Dear colleague,

The position and height of one step in the photon spectrum fix the radius of a channelled electron's circular orbit and the force that holds it there. Two such orbits fix a two-parameter potential of the atomic string. Here is that inversion, with its errors, for electrons of energy ε = 150 GeV channelled along an axis of diamond.

The data

Let S(ω) be the number of photons emitted per unit path and unit photon energy ω, summed over directions. On a circular orbit S drops abruptly by an amount Δ at an energy E. The following values are made for the exercise, as a first-order calculation of single-orbit spectra would yield them:

Orbit A: E = 1.15 GeV, Δ = 4.95 per GeV per mm
Orbit B: E = 0.574 GeV, Δ = 2.41 per GeV per mm

Take independent relative standard errors σ_E = 1% for each E and σ_Δ = 2% for each Δ, and take ε as free of error.

The model

In formulas I set ħ = c = 1; α is the fine-structure constant, m the electron mass and γ = ε/m. I assume that the electron feels one straight, static string, with potential energy

U(ρ) = −U₀ ln(1 + b²/ρ²)

at distance ρ. The unknowns are the strength U₀, the screening radius b and the two orbit radii. All inferred values belong to this model.

The trajectory is the helix r(t) = (ρ sin νt, ρ cos νt, v_z t), held fixed for many turns, without scattering on individual atoms or energy loss before the emission. With K = γρν, the force balance ερν² = dU/dρ reads

P ≡ ρ dU/dρ = εK²/γ² = 2U₀b²/(ρ² + b²).   (1)

The spectrum

For γ ≫ 1, classical motion in the static field and first order in α, the Baier–Katkov formula gives the emission probability W, averaged over the initial spin and summed over final spin and photon polarisation:

dW/(dω dΩ) = (αω/4π²) ∫∫ dt₁ dt₂ N exp{iω′[t₁ − t₂ − n·(r₁ − r₂)]},

N = [(ε² + ε′²)(v₁·v₂ − 1) + ω²/γ²]/(2ε′²).   (2)

Here n is the photon direction, dΩ its element of solid angle, and r₁, v₁ and r₂, v₂ are the classical positions and velocities at t₁ and t₂. Recoil enters through ε′ = ε − ω and ω′ = ωε/ε′.

On the helix, with τ = t₁ − t₂, we have v₁·v₂ − 1 = −[1 + K²(1 − cos ντ)]/γ². Since ε² + ε′² − ω² = 2εε′,

N = −(ε/ε′)[1 + DK²(1 − cos ντ)]/γ²,   D = (ε² + ε′²)/(2εε′).

A change of the photon's azimuth amounts to a shift of time, so take n = (sin θ, 0, cos θ). To leading order in the small quantities 1/γ, K/γ and θ,

ω′(t − n·r) = λt − ξ sin νt,
λ = ω′(1 + K² + γ²θ²)/(2γ²),   ξ = ω′ρθ.

Expand exp(−iξ sin νt) = Σ Jₛ(ξ) exp(−isνt) in Bessel functions. Over a long time T each harmonic s brings a factor 2πT δ(λ − sν), and cos ντ shifts the Bessel index by ±1. The angular integral, with dΩ = π d(θ²), removes the delta function and leaves 2π/ω′. The path length equals T to this order, and ωε/ε′ = ω′, so

S = (α/γ²) Σ Bₛ,
Bₛ = DK²[(Jₛ₋₁² + Jₛ₊₁²)/2 − Jₛ²] − Jₛ².   (3)

The sum runs over integers s ≥ q, and the Bessel functions have the argument ξ, where

q = ω′(1 + K²)/(2γ²ν),   ξ = 2√[q(s − q)K²/(1 + K²)].

Harmonic s ends at q = s, where ξ = 0. There J₀ = 1 and the other Bessel functions vanish, so B₁ ends at the value DK²/2 while each higher harmonic ends at zero. The step therefore lies at q = 1:

E′ ≡ Eε/(ε − E) = 2γ²ν/(1 + K²),   Δ = αDK²/(2γ²),   (4)

with D taken at ω = E.

How clearly does the step stand out from the rest of the spectrum? The plot shows S(ω) from (3) at ε = 150 GeV for both orbits, with the K and ν that (4) assigns to their data. Each spectrum drops by Δ where its first harmonic ends, at 1.15 GeV for A and 0.574 GeV for B, while the higher harmonics leave a much lower continuum with no further jump.

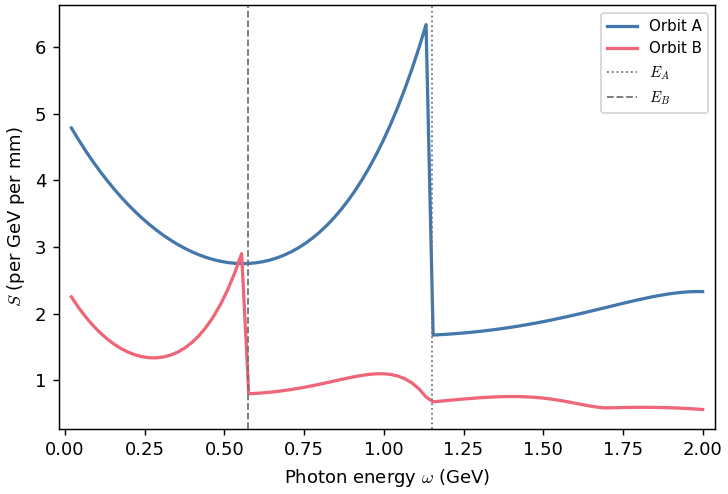

The inversion

By (1) and (4), the height of the step gives P and K, and its position then gives the radius:

P = 2εΔ/(αD),   K² = γP/m,   ρ = 2γK/[(1 + K²)E′].   (5)

With γ = 2.94 × 10⁵ the data yield

Orbit A: P = 40.2 eV, K = 4.80, ρ = 19.9 pm
Orbit B: P = 19.6 eV, K = 3.35, ρ = 55.1 pm

The angular momenta about the string, Kmρ, are 248ħ and 478ħ, and the larger orbit angle K/γ is 1.6 × 10⁻⁵ rad. These agree with the premises of classical motion and small angles.

According to (1), P(ρ² + b²) is the same on both orbits. Hence

b² = (P_B ρ_B² − P_A ρ_A²)/(P_A − P_B),
U₀ = P_A(1 + ρ_A²/b²)/2.   (6)

Numerator and denominator of b² are both positive for these data, so there is a unique solution with b > 0: b = 45.9 pm and U₀ = 23.9 eV.

For ρ ≪ b the potential becomes 2U₀ ln(ρ/b). This is the energy of an electron near a line of nuclei of charge number Z and spacing d if U₀ = Zα/d. For carbon, Z = 6, the model string has d = 0.362 nm.

How the errors carry through

I work to first order in the errors. Put f = E/ε. Differentiating (5) gives, for each orbit,

δ ln P = δ ln Δ − g δ ln E,
δ ln ρ = −μ δ ln P − δ ln E/(1 − f),

where

g = d ln D/d ln E = f²(2 − f)/[(1 − f)(2 − 2f + f²)],
μ = (K² − 1)/[2(K² + 1)].

The errors of P and ρ are thus correlated, and I carry them together. With w = ρ²/(ρ² + b²), differentiating (1) gives δ ln P = δ ln U₀ + 2w(δ ln b − δ ln ρ). Each orbit therefore supplies one linear equation,

δ ln U₀ + 2w δ ln b = y,   y = a δ ln Δ − k δ ln E,   (7)

with a = 1 − 2wμ and k = ag + 2w/(1 − f). The standard error of y is σ = √(a²σ_Δ² + k²σ_E²). The values are

Orbit A: w = 0.159, a = 0.854, k = 0.321, σ = 1.7%
Orbit B: w = 0.591, a = 0.506, k = 1.19, σ = 1.6%

Solving the two equations (7), with G = w_B − w_A,

δ ln U₀ = (w_B y_A − w_A y_B)/G,
δ ln b = ½(y_B − y_A)/G.   (8)

Since y_A and y_B are independent, the relative standard errors of U₀ and b and the covariance of their logarithms are

σ_U = √(w_B²σ_A² + w_A²σ_B²)/G,
σ_b = ½√(σ_A² + σ_B²)/G,
cov = −½(w_B σ_A² + w_A σ_B²)/G².

Both errors grow as 1/G when the two radii approach each other. Here G = 0.432, so σ_U = 2.4% and σ_b = 2.7%. The spacing d has the same relative error as U₀, and the result is

U₀ = (23.9 ± 0.6) eV,
b = (45.9 ± 1.2) pm,
d = (0.362 ± 0.009) nm.

The correlation coefficient cov/(σ_U σ_b) is −0.88, so an overestimate of U₀ tends to accompany an underestimate of b. The step height of orbit A contributes 91% of the variance of U₀, which makes it the datum to improve for a better U₀.

Equation (8) also carries calibration errors common to both orbits. A relative shift η of both Δ gives δ ln U₀ = 0.98η and δ ln b = −0.40η. A relative shift η of both E at fixed Δ gives δ ln U₀ = −0.0018η and δ ln b = −1.00η. An equal relative error in both step positions, at fixed Δ, thus passes almost entirely into b.

A prediction for hard photons

With K and ν known from (4), equation (3) has no free parameter left. On orbit A the step photon takes 0.77% of the electron's energy, whereas a photon of 30 GeV takes 20%. At that energy q = 32.4, and the sum over harmonics gives, for the central values, S = 0.197 per GeV per mm. The classical limit of (3) on the same orbit, with ω′ replaced by ω and D by 1, gives 0.240 per GeV per mm. The quantum terms of (2) therefore lower this rate by 18%.

With best wishes